Dear colleague,

The Cliff-Lorimer ratio for your SiGe channel lamella assumes that no X-ray is absorbed on its way out of the film. This assumption enters through one integral over depth. I derive below what changes when the integral is kept, and then evaluate the change for a model lamella with the Ge K and Si K lines at 200 kV.

WHERE THE ASSUMPTION ENTERS

Let the film have uniform composition, mass density ρ and parallel faces a distance t apart. N electrons cross it at normal incidence, on straight paths and with unchanged energy, so each ionisation cross-section is the same at every depth z. Emission is isotropic, and fluorescence excited by other X-rays is left out throughout. The detector sits on the beam-entrance side and subtends a small solid angle Ω at a take-off angle θ, measured from the film plane.

A layer of thickness dz contains ρ C_A dz/M_A atoms of element A per unit area, where C_A is the weight fraction and M_A the mass of one atom. Write Q_A for the K-shell ionisation cross-section, ω_A for the fluorescence yield, a_A for the fraction of K photons that fall in the measured line, and ε_A for the detector efficiency. If P_A(z) is the probability that a photon emitted at depth z towards the detector leaves the film, the expected number of counts is

(1)  I_A = N (Ω/4π) ε_A Q_A ω_A a_A (ρ C_A/M_A) ∫₀ᵗ P_A(z) dz.

The thin-film assumption sets P_A = 1. The integral is then t for both elements. Dividing the Ge intensity by the Si intensity removes N, Ω, ρ and t, which leaves

(2)  C_Ge/C_Si = k I_Ge/I_Si,
     k = (Q ω a ε/M)_Si / (Q ω a ε/M)_Ge.

The division needs less than P_A = 1: equation (2) follows whenever the two depth integrals are equal. What matters is therefore the difference between the two absorptions.

KEEPING THE INTEGRAL

A photon from depth z travels a distance z/sin θ inside the film. Let μ_Ge and μ_Si be the mass absorption coefficients of the film for the Ge K and Si K lines, with one coefficient for each measured line. The Beer-Lambert law gives P_A(z) = exp(−μ_A ρ z/sin θ). With

(3)  χ_A = μ_A ρ t/sin θ,

the depth average of P_A is

(4)  T(χ) = (1/t) ∫₀ᵗ exp(−χ z/t) dz = (1 − e^(−χ))/χ.

A detector on the exit side at the same angle to the film plane gives the same average, because replacing z by t − z leaves the integral unchanged.

Call r = C_Ge/C_Si the true weight ratio and R = k I_Ge/I_Si the ratio that equation (2) would report. Equations (1) and (4) give

(5)  R = r T(χ_Ge)/T(χ_Si).

The factor k is the same one as before. The accelerating voltage acts through the cross-sections inside k, so under the premise of constant electron energy it drops out of R/r.

THE FIRST CORRECTION

Taking e^(−χ/2) out of equation (4) gives

(6)  T(χ) = e^(−χ/2) · sinh(χ/2)/(χ/2).

The exponential is the transmission from the mean emission depth t/2. The remaining factor is even in χ, so it first contributes at second order:

ln T(χ) = −χ/2 + χ²/24 + terms of order χ⁴.

Inserting this in equation (5) gives

(7)  ln(R/r) = δ − (χ_Si² − χ_Ge²)/24 + terms of fourth order,
     δ = (χ_Si − χ_Ge)/2 = (μ_Si − μ_Ge) ρ t/(2 sin θ).

The first correction to the Cliff-Lorimer ratio is therefore

(8)  C_Ge/C_Si ≈ k (I_Ge/I_Si) e^(−δ).

If the film absorbs Si K more strongly than Ge K, δ is positive. Too few Si counts arrive relative to Ge, and the uncorrected ratio overstates Ge.

The error of stopping at δ can be bounded. Put L(u) = ln(sinh u/u) for u > 0. The series sinh u/u = Σ u^(2n)/(2n+1)! has positive coefficients, so L is positive and increasing. Also (2n+1)! ≥ 6ⁿ n!, because equality holds at n = 0 and each step from n to n+1 multiplies the left side by (2n+3)(2n+2), which is at least the factor 6(n+1) gained by the right side. Comparing the two series term by term gives sinh u/u ≤ exp(u²/6), hence L(u) ≤ u²/6. Since ln(R/r) = δ + L(χ_Ge/2) − L(χ_Si/2), it follows for χ_Si > χ_Ge that

(9)  0 < δ − ln(R/r) ≤ χ_Si²/24.

So δ is an upper bound on the logarithmic error, with a known margin.

SIZE IN A MODEL LAMELLA

Take a film of thickness t = 80 nm, a take-off angle of 20° and a Ge atomic fraction x = 0.3. The atomic masses are 72.63 amu for Ge and 28.085 amu for Si. I assume a density of 3.3 g/cm³ and the following mass absorption coefficients, all as model parameters:

Si K line in Si: 350 cm²/g (assumed)
Si K line in Ge: 3800 cm²/g (assumed)
Ge K line in Si: 35 cm²/g (assumed)
Ge K line in Ge: 40 cm²/g (assumed)

The results below belong to this model. With M the atomic mass, the Ge weight fraction is

C_Ge = x M_Ge/[x M_Ge + (1 − x) M_Si] = 0.526.

Taking absorption as additive over the atoms, each film coefficient is the weight-fraction average of its two entries:

μ_Si = 2160 cm²/g and μ_Ge = 37.6 cm²/g.

Equation (3) then gives χ_Si = 0.167 and χ_Ge = 0.00290, and so

δ = 0.0821.

The full expression (5) gives R/r = 1.084. The uncorrected Cliff-Lorimer weight ratio is thus too high by 8.43 %. Applying equation (8) with this δ leaves an error of −0.12 % in the ratio.

The logarithmic error ln(R/r) of the uncorrected weight ratio is plotted against the film thickness t, with x = 0.3, a take-off angle of 20° and the assumed density and absorption coefficients held fixed. The full expression (5) stays below the straight line δ, and the gap widens with thickness. At the 80 nm of the model lamella the two curves nearly coincide.

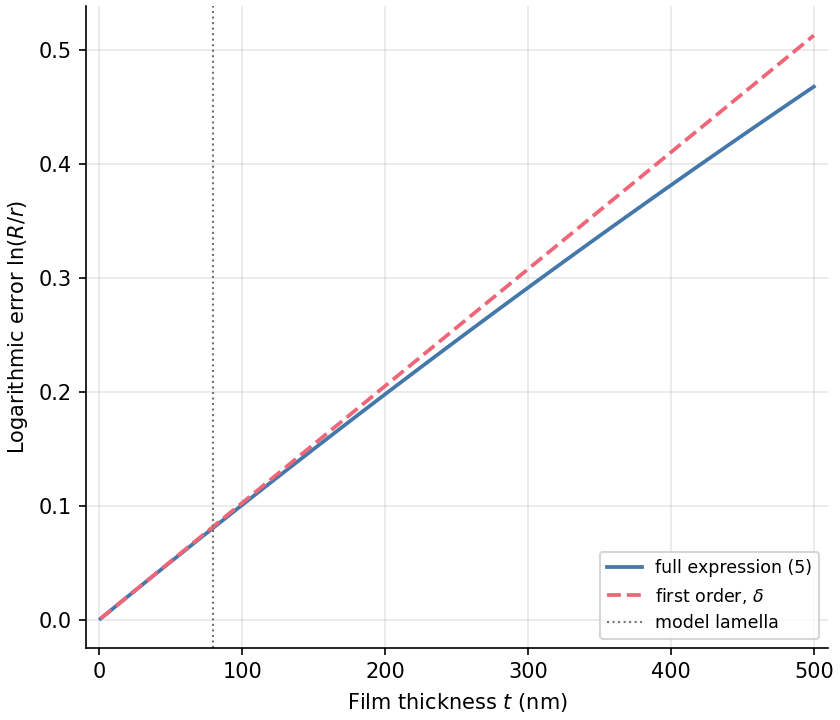

For the atomic fraction, note that x/(1 − x) equals r multiplied by the constant M_Si/M_Ge. Therefore dx/d(ln r) = x(1 − x), and the first-order shift is

(10)  Δx ≈ x(1 − x) δ = 0.0172.

Converting R without this expansion gives an apparent x of 0.3173 in place of 0.3, a shift of 0.0173.

The same formula turns "thin enough" into a thickness. Suppose you accept a logarithmic error p in the weight ratio. By the bound (9), it suffices in this model that

(11)  t ≤ 2 p sin θ/[(μ_Si − μ_Ge) ρ].

For p = 0.03 this is 29.3 nm.

USING THE CORRECTION WHEN THE COMPOSITION IS UNKNOWN

The coefficients μ_Si and μ_Ge depend on the composition you are trying to find. Start from C_Ge = R/(1 + R), evaluate both χ there, compute a new r = R T(χ_Si)/T(χ_Ge), and repeat. I hold the mass thickness ρt fixed during this procedure.

For the model lamella the first pass turns the apparent x of 0.3173 into 0.2995. This lies below the true value because the apparent Ge content is too high, and the assumed coefficients then make the Si K absorption too large.

The speed of convergence follows from δ. Write μ(line, absorber) for the four assumed coefficients. Since dC_Ge/d(ln r) = C_Ge C_Si, a small error in ln r is multiplied in each pass, to first order in χ, by −κ with

(12)  κ = [ρ t/(2 sin θ)] C_Ge C_Si × {[μ(Si K, Ge) − μ(Si K, Si)] − [μ(Ge K, Ge) − μ(Ge K, Si)]}.

Here κ = 0.0332. The error changes sign from pass to pass and shrinks by this factor.

REMOVING δ WITHOUT ABSORPTION COEFFICIENTS

Two thicknesses of the same composition and density, measured at the same angle, let you eliminate δ from the data. By equation (3), δ is proportional to t. If R₁ and R₂ are the uncorrected ratios at t₁ and t₂, the straight line through ln R₁ and ln R₂ has the intercept at zero thickness

(13)  ln R₀ = (t₂ ln R₁ − t₁ ln R₂)/(t₂ − t₁).

The linear terms cancel. Inserting the quadratic term of equation (7) gives

(14)  ln(R₀/r) ≈ (μ_Si² − μ_Ge²) ρ² t₁ t₂/(24 sin² θ).

Multiplying both thicknesses by a common factor leaves equation (13) unchanged, so you need their ratio and not their absolute values. For t₁ = 40 nm and t₂ = 80 nm the ratio is 2, and equation (13) becomes R₀ = R₁²/R₂. In the model lamella the extrapolated weight ratio is too high by 0.058 %, compared with 8.43 % for the uncorrected reading at t₂. The extrapolation removes the first-order absorption error δ from ln R; an error in k multiplies R₁, R₂ and R₀ alike and remains.